# Why is dissociative sticking linear in normal energy just above threshold in the hole model?

**Question**

I am describing H$_2$ arriving at Cu(100) with the hole model. The barrier to dissociation varies across the surface cell, which has area $A$. Around its lowest point it has the form $E_0+\tfrac12\kappa r^2$, where $r$ is the lateral distance from that point. My notes say that for a normal energy $E_n$ just above $E_0$ the sticking probability is

$$S=\frac{2\pi\,(E_n-E_0)}{\kappa A}.$$

How does this follow from classical mechanics? Why does the normal energy enter and not the total energy? And what happens to the formula when the barrier is a periodic function instead of a parabola? A worked number would help.

**Answer**

In the hole model, $S$ is the fraction of the surface cell over which the barrier is lower than $E_n$. Around a parabolic minimum this "hole" is a disc. Its radius squared, and hence its area, is proportional to $E_n-E_0$. Here is the full argument.

## Premises and conventions

The $z$ axis points out of the surface, and $\mathbf R=(x,y)$ is the lateral position of the molecule's centre of mass.

1. **Classical molecule without internal coordinates.** The molecule is a point of mass $m$. Above each $\mathbf R$ it meets one smooth potential profile $U_{\mathbf R}(z)$, which is zero far from the surface and has the maximum $V(\mathbf R)$. This maximum is the barrier, and it has the periodicity of the surface.
2. **Rigid, clean surface.** The potential does not depend on time, and all cells are alike.
3. **Straight-line incidence.** Lateral forces are set to zero. The lateral displacement inside the thin barrier zone is also neglected, so $\mathbf R$ keeps the value with which the molecule enters that zone. This value is the impact point.
4. **Fate.** A molecule that passes the maximum dissociates and its atoms stay. A molecule that does not pass leaves intact.
5. **Uniform beam.** The incident molecules have one velocity and a uniform number density $n$.
6. **Shape of the barrier.** $V$ is twice continuously differentiable and has one lowest point per cell, with value $E_0>0$. Its curvature there is $\kappa>0$ in every lateral direction.

The normal energy is $E_n=\tfrac12 m v_z^2$, taken far from the surface. $S$ is the number of dissociating molecules per incident molecule.

## Step 1: what happens at one impact point

By premise 3 the lateral position is fixed during the encounter, so the normal motion is one-dimensional motion in the static potential $U_{\mathbf R}(z)$. Its energy is conserved:

$$\tfrac12 m\dot z^2+U_{\mathbf R}(z)=E_n .$$

Suppose first that $E_n>V(\mathbf R)$. Then

$$\tfrac12 m\dot z^2=E_n-U_{\mathbf R}(z)\ \ge\ E_n-V(\mathbf R)>0$$

along the whole path up to and over the maximum. The speed $|\dot z|$ stays above a positive bound, so the molecule cannot turn round and it passes the barrier.

Suppose instead that $E_n<V(\mathbf R)$. At the maximum the kinetic energy would have to be negative. The molecule therefore turns back before it gets there.

In the marginal case $E_n=V(\mathbf R)$ the kinetic energy vanishes at the top, and I count the molecule as not passing. The probability of dissociation at a given impact point is thus a step function,

$$P(\mathbf R)=\Theta\big(E_n-V(\mathbf R)\big),\qquad \Theta(q)=1\ \text{for}\ q>0,\quad \Theta(q)=0\ \text{for}\ q\le 0 .$$

The lateral kinetic energy $\tfrac12 m v_\parallel^2$ does not appear. With no lateral force it is a separate constant of the motion, and none of it can be spent on the barrier. That is why $E_n$ enters and not the total energy.

## Step 2: averaging over impact points

Consider the plane at which the barrier zone begins. The molecules that cross an element $d^2R$ of it during $dt$ come from an oblique column of volume $|v_z|\,dt\,d^2R$. Their number is $n|v_z|\,dt\,d^2R$, which does not depend on $\mathbf R$. Impact points are therefore spread uniformly over the cell, with probability density $1/A$, at any angle of incidence. Hence

$$S(E_n)=\frac1A\int_{\text{cell}}\Theta\big(E_n-V(\mathbf R)\big)\,d^2R .$$

This is the hole model: $S$ equals the area of the region where $V<E_n$, divided by the area of the cell.

## Step 3: the parabolic minimum

Place the origin at the lowest point and write $w=E_n-E_0$ for the excess energy. For $w\le0$ no part of the cell satisfies $V<E_n$, so $S=0$.

For $w>0$ and $V=E_0+\tfrac12\kappa r^2$, the condition $V<E_n$ reads

$$\tfrac12\kappa r^2<w\quad\Longleftrightarrow\quad r<r_c=\sqrt{\frac{2w}{\kappa}} .$$

As long as this disc lies inside the part of the cell where the parabola holds, and $V\ge E_n$ elsewhere, its area is

$$\int_0^{r_c}2\pi r\,dr=\pi r_c^2=\frac{2\pi w}{\kappa},$$

and division by $A$ gives

$$\boxed{\,S=\frac{2\pi\,(E_n-E_0)}{\kappa A}\,}$$

Since $\kappa$ is an energy per area, $\kappa A$ is an energy and $S$ is a pure number. The linearity comes from the two lateral dimensions: the radius grows as $\sqrt w$, and the area as its square.

## Step 4: a smooth barrier that is not a parabola

For a general $V$ obeying premise 6, the boxed formula is the leading term as $w\to0^+$. To prove it, choose any $\varepsilon$ between 0 and 1. Taylor's theorem supplies a radius $\delta$, small enough for the disc $r<\delta$ to fit in the cell, such that for $r<\delta$

$$(1-\varepsilon)\,\tfrac12\kappa r^2\ \le\ V-E_0\ \le\ (1+\varepsilon)\,\tfrac12\kappa r^2 .$$

In the rest of the cell, $V$ is continuous and stays above $E_0$, so there it has a minimum $E_0+w_*$ with $w_*>0$. For $w<w_*$ the hole therefore lies entirely within $r<\delta$. If $w$ is also small enough for the disc of radius $\sqrt{2w/[(1+\varepsilon)\kappa]}$ to fit within $r<\delta$, the two inequalities enclose the area of the hole:

$$\frac{2\pi w}{(1+\varepsilon)\kappa}\ \le\ A\,S\ \le\ \frac{2\pi w}{(1-\varepsilon)\kappa}.$$

Because $\varepsilon$ can be chosen as small as one likes,

$$\lim_{w\to0^+}\frac{S}{w}=\frac{2\pi}{\kappa A}.$$

This is the meaning of "just above threshold".

## Step 5: when is one curvature enough?

The (100) face of an fcc crystal has a square surface cell. Suppose the lowest point sits on a fourfold axis. A quarter turn $Q$ about it leaves $V$ unchanged, so the matrix $H$ of second derivatives satisfies $Q^{T}HQ=H$. Written out,

$$\begin{pmatrix}H_{22}&-H_{12}\\-H_{12}&H_{11}\end{pmatrix}=\begin{pmatrix}H_{11}&H_{12}\\H_{12}&H_{22}\end{pmatrix},$$

which forces $H_{12}=0$ and $H_{11}=H_{22}=\kappa$. The equal curvatures of premise 6 then follow from symmetry.

If the lowest point lies elsewhere, there can be two principal curvatures $\kappa_1,\kappa_2$ and several equivalent minima per cell. The hole around each minimum is then an ellipse with semi-axes $\sqrt{2w/\kappa_1}$ and $\sqrt{2w/\kappa_2}$. For $g$ equivalent minima with separate holes,

$$S=\frac{2\pi g\,(E_n-E_0)}{A\sqrt{\kappa_1\kappa_2}} .$$

For example, $g=2$ for minima at the bridge positions of a square lattice, midway between neighbouring lattice points. Setting $g=1$ and $\kappa_1=\kappa_2=\kappa$ restores the boxed result.

## Step 6: a complete periodic cell

To see how the linear law bends, take a square cell of edge $a$, so $A=a^2$, with the barrier

$$V=E_0+B\left[2-\cos\frac{2\pi x}{a}-\cos\frac{2\pi y}{a}\right],\qquad B=\frac{\kappa a^2}{4\pi^2}.$$

The second derivative at the origin is $B(2\pi/a)^2=\kappa$, as required. Let $u=2\pi x/a$ and $v=2\pi y/a$, and use $1-\cos u=2\sin^2(u/2)$. The condition $V<E_n$ becomes

$$\sin^2\frac u2+\sin^2\frac v2<s^2,\qquad s^2=\frac{w}{2B}=\frac{2\pi^2 w}{\kappa a^2}.$$

Let $0<s<1$ and substitute $\sin(u/2)=s\sin t$ with $-\pi/2<t<\pi/2$. Then

$$du=\frac{2s\cos t}{\sqrt{1-s^2\sin^2t}}\,dt,\qquad |v|<2\arcsin(s\cos t).$$

The allowed width in $v$ is $4\arcsin(s\cos t)$, and the cell has area $4\pi^2$ in the $(u,v)$ plane. The integrand is even in $t$, so

$$S=\frac{4}{\pi^2}\int_0^{\pi/2}\frac{s\cos t\,\arcsin(s\cos t)}{\sqrt{1-s^2\sin^2t}}\,dt .$$

For small $s$, insert $\arcsin q=q+q^3/6+\dots$ and $(1-q)^{-1/2}=1+q/2+\dots$. The integrand becomes

$$s^2\cos^2t+s^4\left(\tfrac16\cos^4t+\tfrac12\cos^2t\,\sin^2t\right)+\dots$$

From 0 to $\pi/2$ the integrals of $\cos^2t$, $\cos^4t$ and $\cos^2t\sin^2t$ are $\pi/4$, $3\pi/16$ and $\pi/16$. Therefore

$$S=\frac{s^2}{\pi}\left(1+\frac{s^2}{4}+\dots\right)=\frac{2\pi w}{\kappa a^2}\left(1+\frac{\pi^2w}{2\kappa a^2}+\dots\right).$$

The first term is the boxed formula. The correction is positive because $1-\cos u\le u^2/2$: the periodic barrier lies on or below its parabola, so its hole is larger than the disc.

## Step 7: oblique incidence

For translational energy $E_i$ and an angle $\theta$ from the surface normal, $v_z^2=v^2\cos^2\theta$ and so $E_n=E_i\cos^2\theta$. If $E_i>E_0$, the threshold is reached at the angle $\theta_c$ given by $\cos^2\theta_c=E_0/E_i$. Near threshold, on its open side,

$$S=\frac{2\pi E_i}{\kappa A}\left(\cos^2\theta-\cos^2\theta_c\right)\qquad(\theta<\theta_c),$$

and $S=0$ for $\theta\ge\theta_c$.

## Numerical illustration: a model of H$_2$ on Cu(100)

Take the periodic cell of Step 6, with its lowest point on a fourfold axis. The following parameters are assumed: cell edge $a=$ 2.5 Å, lowest barrier $E_0=$ 0.5 eV and curvature $\kappa=$ 0.6 eV/Å$^2$. The results below belong to this model and are not measured properties of copper.

Let the beam have $E_i=$ 0.6 eV and arrive at $\theta=$ 20°. Then:

- The normal energy is $E_n=E_i\cos^2\theta=$ 0.530 eV, so the excess is $w=$ 0.0298 eV.
- The radius of the hole in the parabolic approximation is $r_c=\sqrt{2w/\kappa}=$ 0.315 Å, which is less than $a/2$, so the disc fits in the cell.
- The slope of the linear law is $2\pi/(\kappa a^2)=$ 1.68 per eV.
- The linear law gives $S=$ 0.0500.

The integral of Step 6 gives $S=$ 0.0521 for the same cell, which is 4.20 % more. The first correction term, $s^2/4$, predicts 3.92 %.

The same beam at three angles shows the approach to threshold:

| $\theta$ | $E_n$ (eV) | $S$, linear law | $S$, periodic cell |
|---|---|---|---|
| 0° | 0.600 | 0.168 | 0.196 |
| 10° | 0.582 | 0.137 | 0.156 |
| 20° | 0.530 | 0.0500 | 0.0521 |

The relative gap between the last two columns shrinks as $E_n$ falls towards $E_0$, as the limit in Step 4 requires. Sticking ends at $\theta_c=$ 24.1°, where the normal energy equals the lowest barrier and the hole closes.

Step 6 is illustrated by plotting $S$ against the normal energy for the periodic cell and for the linear law, with $a=$ 2.5 Å, $E_0=$ 0.5 eV and $\kappa=$ 0.6 eV/Å$^2$ held fixed. Both curves leave zero at $E_0$ with the same slope, and the periodic cell then bends upwards, away from the straight line.

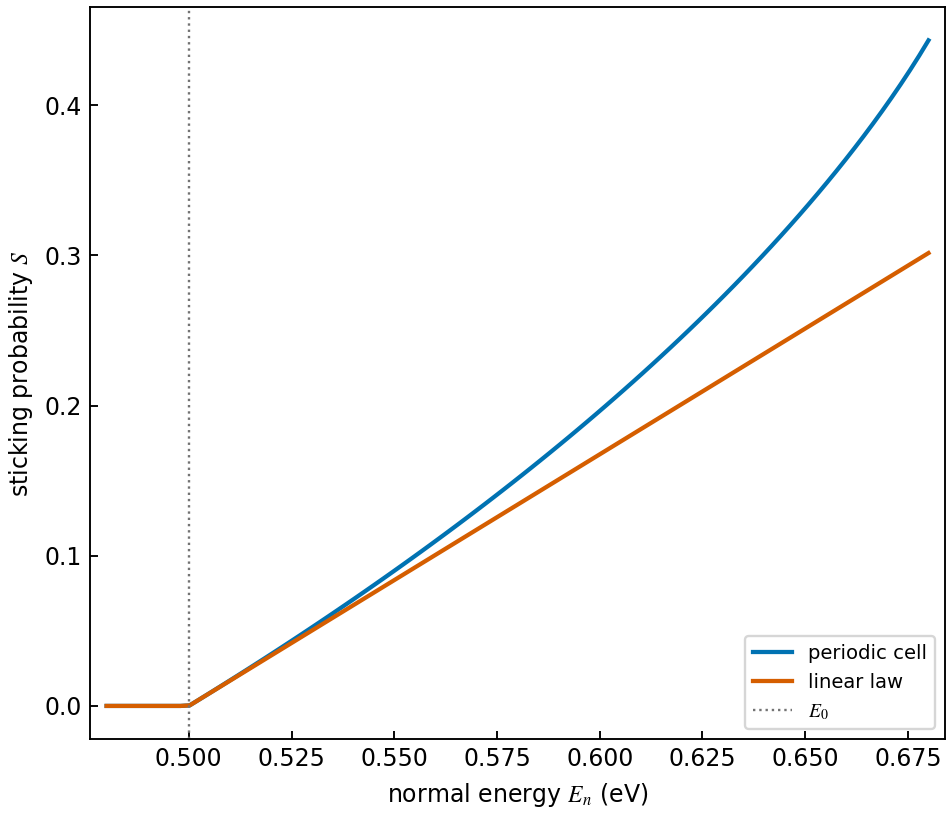

